\section*{Response of the communal entropy of hard rods}

\subsection*{System and question}

I take $N$ identical classical hard rods of length $\sigma$ and mass $m$ at temperature $T$, with their centres on the interval $[0,L]$. The density is $\rho=N/L$, the packing fraction is $\eta=\rho\sigma<1$, and the thermal wavelength is $\Lambda=h/\sqrt{2\pi m k_BT}$. With no further constraint this is the Tonks gas (subscript G). In the single-occupancy system (subscript SO), which plays the part of the solid, I divide the interval into $N$ cells of length $\ell=1/\rho$ and require one centre in each cell. The cell walls act on the centres, so a rod may protrude into the next cell and collide with its neighbour. The cells stretch with $L$ when I differentiate with respect to length.

The communal entropy is $\Delta S=S_{\rm G}-S_{\rm SO}$ at equal $N$, $L$ and $T$. I write $s_N=\Delta S/(Nk_B)$, and $s$ for its limit as $N\to\infty$ at fixed $\eta$. Unless I state otherwise, I start from $\eta=0.2$ and $N\to\infty$. In which direction, and by how much, does the communal entropy per rod move when I
\begin{enumerate}
\item double the temperature or the mass,
\item double the rod length,
\item halve the free length in a dense system,
\item double a finite number of rods at fixed density,
\item narrow the cells while keeping their spacing?
\end{enumerate}

\subsection*{The relations I predict from}

Ordering the centres cancels the factor $1/N!$ for identical rods. Subtracting $(i-1)\sigma$ from the $i$th centre then turns the gas into $N$ ordered points on an interval of length $L-(N-1)\sigma$. In the cell system each centre has a length $\ell$ available, and I call $q_N$ the probability that centres placed independently and uniformly in their cells produce no overlap. The partition functions are
\begin{equation}
Z_{\rm G}=\frac{[L-(N-1)\sigma]^N}{N!\,\Lambda^N},\qquad
Z_{\rm SO}=\left(\frac{L}{N\Lambda}\right)^N q_N .
\label{eq:Z}
\end{equation}
Both systems have the energy $Nk_BT/2$, so their free energies differ by $F_{\rm SO}-F_{\rm G}=T\Delta S$, with
\begin{equation}
\Delta S=k_B\ln\frac{Z_{\rm G}}{Z_{\rm SO}}=-k_B\ln P\ge 0 .
\label{eq:P}
\end{equation}
Here $P$ is the probability of finding the gas with one centre in each cell. As $\eta\to0$, $q_N\to1$, and Stirling's formula gives
\begin{equation}
\Delta S=k_B\ln\frac{N^N}{N!}=Nk_B-\frac{k_B}{2}\ln(2\pi N)+k_B\,O(1/N).
\label{eq:ideal}
\end{equation}

I define the compressibility factor $\zeta=p/(\rho k_BT)$, where the pressure is $p=\rho^2\,\partial(F/N)/\partial\rho$. Integrating from the dilute limit of \eqref{eq:Z} gives the free energy of the solid,
\begin{equation}
\frac{F_{\rm SO}}{Nk_BT}=\ln(\rho\Lambda)+\int_0^\rho\left(\zeta_{\rm SO}-1\right)\frac{d\rho'}{\rho'} .
\label{eq:TI}
\end{equation}
For $N\to\infty$ the gas has $F_{\rm G}/(Nk_BT)=\ln(\rho\Lambda)-1-\ln(1-\eta)$ and $\zeta_{\rm G}=1/(1-\eta)$. With $\lambda=\lim q_N^{1/N}$, the difference of the two free energies is
\begin{equation}
s=1-\int_0^\eta\left(\zeta_{\rm G}-\zeta_{\rm SO}\right)\frac{d\eta'}{\eta'}
=1+\ln(1-\eta)-\ln\lambda .
\label{eq:s}
\end{equation}

\subsection*{The solution I check against}

I write the centres as $x_i=(i-1+u_i)\ell$ with $0\le u_i\le1$, and call $a=1-\eta$ the free length per rod in units of $\ell$. Rods $i$ and $i+1$ overlap when $u_i-u_{i+1}>a$. For a run of $j$ rods in which every neighbouring pair overlaps, shifting successive coordinates by $a$ leaves $j$ ordered points on an interval of length $1-(j-1)a$. Such a run therefore has the probability
\begin{equation}
b_j=\frac{[1-(j-1)a]_+^{\,j}}{j!},
\label{eq:b}
\end{equation}
where $[y]_+=\max(y,0)$ and $b_0=b_1=1$. I write each no-overlap condition as one minus the indicator of overlap, expand the product, and sort the terms by the length of the run that contains the last rod. With $q_0=1$ this gives
\begin{equation}
q_N=\sum_{j=1}^{N}(-1)^{j-1}b_j\,q_{N-j},\qquad
\sum_{N\ge0}q_Nz^N=\frac1{D(z)},\qquad
D(z)=\sum_{j\ge0}b_j(-z)^j .
\label{eq:rec}
\end{equation}
Dropping one no-overlap condition shows that $q_{N+M}\le q_Nq_M$, so the limit $\lambda$ exists by Fekete's lemma. The coefficients $q_N$ are positive and $D$ is a polynomial, so by Pringsheim's theorem $1/\lambda$ is the smallest positive zero of $D$.

For $\eta\le1/2$ all $b_j$ with $j\ge3$ vanish, and $D=1-z+\eta^2z^2/2$. With $r=\sqrt{1-2\eta^2}$ I obtain
\begin{equation}
\lambda=\frac{1+r}{2},\qquad
q_N=\frac{\lambda^{N+1}-(1-\lambda)^{N+1}}{r},\qquad
\zeta_{\rm SO}=1-\eta\frac{d\ln\lambda}{d\eta}=\frac1r .
\label{eq:low}
\end{equation}
Inserting this pressure in the integral of \eqref{eq:TI} returns $-\ln\lambda$, as \eqref{eq:Z} requires. At the starting point $\lambda=0.9796$ and $s=0.7975$.

\subsection*{Change 1: twice the temperature or twice the mass}

\paragraph{Reasoning.} The probability $P$ in \eqref{eq:P} is a ratio of two volumes in configuration space, and neither volume contains $T$ or $m$. I predict no change in $s$. The free-energy gap $Nk_BTs$ should then be proportional to $T$ and independent of $m$.

\paragraph{Calculation.} Either doubling divides $\Lambda$ by $\sqrt2$. By \eqref{eq:Z}, $F/(Nk_BT)$ changes by $-\frac12\ln2=-0.3466$ in both systems, and the shift cancels in $s$. In units of $k_B$ times the original temperature, the gap per rod rises from 0.797 to 1.595 when I double $T$, and stays at 0.797 when I double $m$.

\subsection*{Change 2: twice the rod length}

\paragraph{Reasoning.} At fixed $\rho$ the packing fraction goes from 0.2 to 0.4. Both systems lose entropy, and the sign of the response depends on which loses more. Relative to point particles, the gas loses $-\ln(1-\eta)=\eta+\eta^2/2+\dots$ per rod in units of $k_B$. In the cell system two neighbours overlap when their distances from the shared wall add up to less than $\sigma$. That region is a triangle of area $\sigma^2/2$ in a square of area $\ell^2$, so the cell system loses $\eta^2/2$ per rod to leading order. The gas has a linear loss that the cell system lacks, and the quadratic losses cancel. I predict $s\approx1-\eta$, and hence a change of $-0.200$.

\paragraph{Calculation.} Equations \eqref{eq:s} and \eqref{eq:low} give the following values.
\begin{center}
\begin{tabular}{cccc}
$\eta$ & $\zeta_{\rm G}$ & $\zeta_{\rm SO}$ & $s$\\ \hline
0.2 & 1.250 & 1.043 & 0.7975\\
0.4 & 1.667 & 1.213 & 0.5809
\end{tabular}
\end{center}
The change in $s$ is $-0.2165$, with the predicted sign and a larger magnitude. Expanding \eqref{eq:s} one order further,
\begin{equation}
s=1-\eta-\frac{\eta^3}{3}+O(\eta^4),
\label{eq:series}
\end{equation}
moves the prediction to $-0.2187$. The inequality $\zeta_{\rm G}>\zeta_{\rm SO}$ is equivalent to $(1-\eta)^2<1-2\eta^2$, or $\eta(2-3\eta)>0$, which holds throughout $0<\eta\le1/2$. In this range the cells lower the pressure, and by \eqref{eq:s} the communal entropy falls monotonically.

\subsection*{Change 3: half the free length in a dense system}

\paragraph{Reasoning.} I now start from $a=0.2$ and halve $a$ twice. For the estimate I treat the gaps $g_i$ between neighbouring rods of the gas as independent exponential variables of mean $a\ell$, which drops the constraint on their sum. The coordinate $u_i$ then performs a random walk with steps $u_{i+1}-u_i=g_i/\ell-a$, of mean zero and variance $a^2$. Single occupancy means that the walk stays between $0$ and $1$ for all $N$ rods. Smaller steps make this more probable, so $s$ should fall.

To estimate the size I assume $a\ll1$ and replace the walk by diffusion, with coefficient $a^2/2$ per step and absorbing ends. The slowest mode, $\sin\pi u$, decays at the rate $\pi^2a^2/2$ per step. Equation \eqref{eq:P} turns this rate into
\begin{equation}
s\approx s_{\rm diff}=\frac{\pi^2}{2}\,a^2 ,
\label{eq:diff}
\end{equation}
so I predict that each halving divides $s$ by about four.

\paragraph{Calculation.} By \eqref{eq:s}, $1/\lambda=e^{s-1}/a$. I insert this for $z$ in $D(z)=0$, keep all nonzero $b_j$ of \eqref{eq:b}, and take the smallest root $s$.
\begin{center}
\begin{tabular}{cccc}
$a$ & $s$ & $s_{\rm diff}$ & $s/s_{\rm diff}$\\ \hline
0.2 & 0.1246 & 0.1974 & 0.631\\
0.1 & 0.0386 & 0.0493 & 0.782\\
0.05 & 0.0109 & 0.0123 & 0.880
\end{tabular}
\end{center}
The first halving divides $s$ by 3.23 and the second by 3.55. Both factors lie below four, and the second is the closer one. At $a=0.05$, assigning the dilute value of $k_B$ per rod to the communal entropy would overstate the gap $F_{\rm SO}-F_{\rm G}$ by a factor of 92.

The communal entropy per rod $s$ for $N\to\infty$ is plotted against the free length $a$ on logarithmic axes, where the estimates of Changes 2 and 3 are straight lines of slope one and two. The exact curve follows $1-\eta$ in the dilute system and bends towards $s_{\rm diff}$ as $a$ shrinks. It lies below both estimates, and the better of the two is furthest off, in ratio, where they cross at $a=2/\pi^2=0.203$.

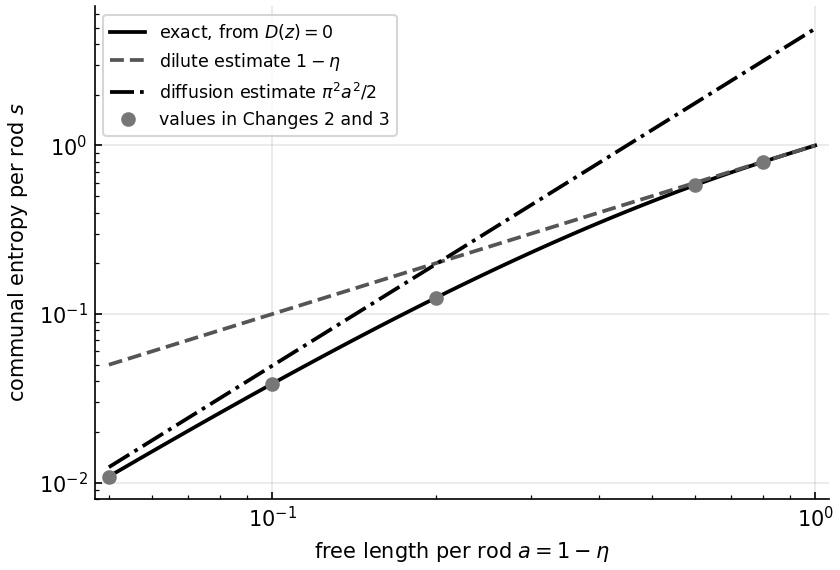

\subsection*{Change 4: twice as many rods}

\paragraph{Reasoning.} I return to $\eta=0.2$ and go from $N=10$ to $N=20$. For point particles with independent Poisson occupancies of mean one, each cell holds a single particle with probability $e^{-1}$, which costs $k_B$ per cell. In the closed system the total is already equal to $N$. Conditioning on that total divides $e^{-N}$ by its Poisson probability, which is $(2\pi N)^{-1/2}$ for large $N$, and this produces the logarithm in \eqref{eq:ideal}. The saving is shared among more rods when $N$ doubles, so $s_N$ should rise. From \eqref{eq:ideal} I predict
\begin{equation}
s_{2N}-s_N\approx\frac{\ln(2\pi N)}{2N}-\frac{\ln(4\pi N)}{4N}=0.0862 .
\label{eq:Npred}
\end{equation}

\paragraph{Calculation.} Equations \eqref{eq:Z} and \eqref{eq:P} give
\begin{equation}
s_N=\ln[N-(N-1)\eta]-\frac{\ln N!+\ln q_N}{N} .
\label{eq:sN}
\end{equation}
With $q_N$ from \eqref{eq:low}, $s_N$ rises from 0.6122 to 0.6878. The increase of 0.0756 is smaller than predicted. To locate the difference I expand at large $N$, using $N\ln[1+\eta/(Na)]\to\eta/a$ and $\ln q_N-N\ln\lambda\to\ln(\lambda/r)$. For $\eta\le1/2$ the result is
\begin{equation}
\frac{\Delta S}{k_B}=Ns-\frac12\ln(2\pi N)+C+O(1/N),\qquad
C=\frac{\eta}{1-\eta}-\ln\frac{\lambda}{r} .
\label{eq:C}
\end{equation}
The logarithmic term is the same as for point particles, and the rod length adds a constant, here $C=0.2289$. This constant contributes $-C/(2N)$ to \eqref{eq:Npred} and brings the prediction to 0.0747. At $N=20$ the communal entropy per rod still lies 0.110 below its limit $s$.

\subsection*{Change 5: narrower cells}

\paragraph{Reasoning.} I confine each centre to a window of length $w\ell$ in the middle of its cell, with $0<w\le1$, and write $s(\eta,w)$ for the communal entropy per rod as $N\to\infty$. The gas is unchanged and the confined system loses configurations, so $s$ cannot fall. Point particles lose $-\ln w$ each, which replaces the first term of \eqref{eq:TI} by $\ln(\rho\Lambda/w)$ at fixed $w$. Rods lose less, because the discarded strips next to the walls are where overlaps occur. The no-overlap factor per rod can rise from $\lambda$ at most to one, so I predict
\begin{equation}
-\ln w+\ln\lambda\le s(\eta,w)-s(\eta)\le-\ln w .
\label{eq:bounds}
\end{equation}
For $w=0.9$ at the starting point, the rise should lie between 0.0847 and 0.1054.

\paragraph{Calculation.} I measure $u_i$ in units of the window, so that the overlap condition becomes $u_i-u_{i+1}>a/w$. For $w\ge a$ this is the original problem at the packing fraction $\eta_w=1-a/w$, with a factor $w$ per rod in $Z_{\rm SO}$. Equation \eqref{eq:s} becomes
\begin{equation}
s(\eta,w)=1+\ln\frac{a}{w}-\ln\lambda(\eta_w)=s(\eta_w).
\label{eq:scale}
\end{equation}
Narrowing the cells thus acts on the communal entropy like shortening the rods. Here $\eta_w=0.1111$, and $s$ rises by 0.0910 to 0.8884, inside the bounds \eqref{eq:bounds}. Differentiating \eqref{eq:scale} with the help of \eqref{eq:s} expresses the linear response through the two pressures:
\begin{equation}
-\left.\frac{\partial s(\eta,w)}{\partial\ln w}\right|_{w=1}
=\frac{1-\eta}{\eta}\left(\zeta_{\rm G}-\zeta_{\rm SO}\right).
\label{eq:slope}
\end{equation}
At the starting point this coefficient is 0.830, against one for point particles. For $w\le a$ the rods cannot touch, so $q_N=1$ and $s(\eta,w)=1+\ln(a/w)$. Windows with $w=a$ therefore give a communal entropy of $k_B$ per rod at every density.

Equation \eqref{eq:scale} also fixes the sign in Changes 2 and 3 over the whole range of densities. For any $\eta'<\eta<1$ I choose $w=(1-\eta)/(1-\eta')$, which gives $s(\eta')=s(\eta,w)\ge s(\eta)$ because narrowing removes configurations. Hence $s$ is a non-increasing function of $\eta$, and by \eqref{eq:s} the single-occupancy pressure does not exceed the Tonks pressure at any packing fraction below one.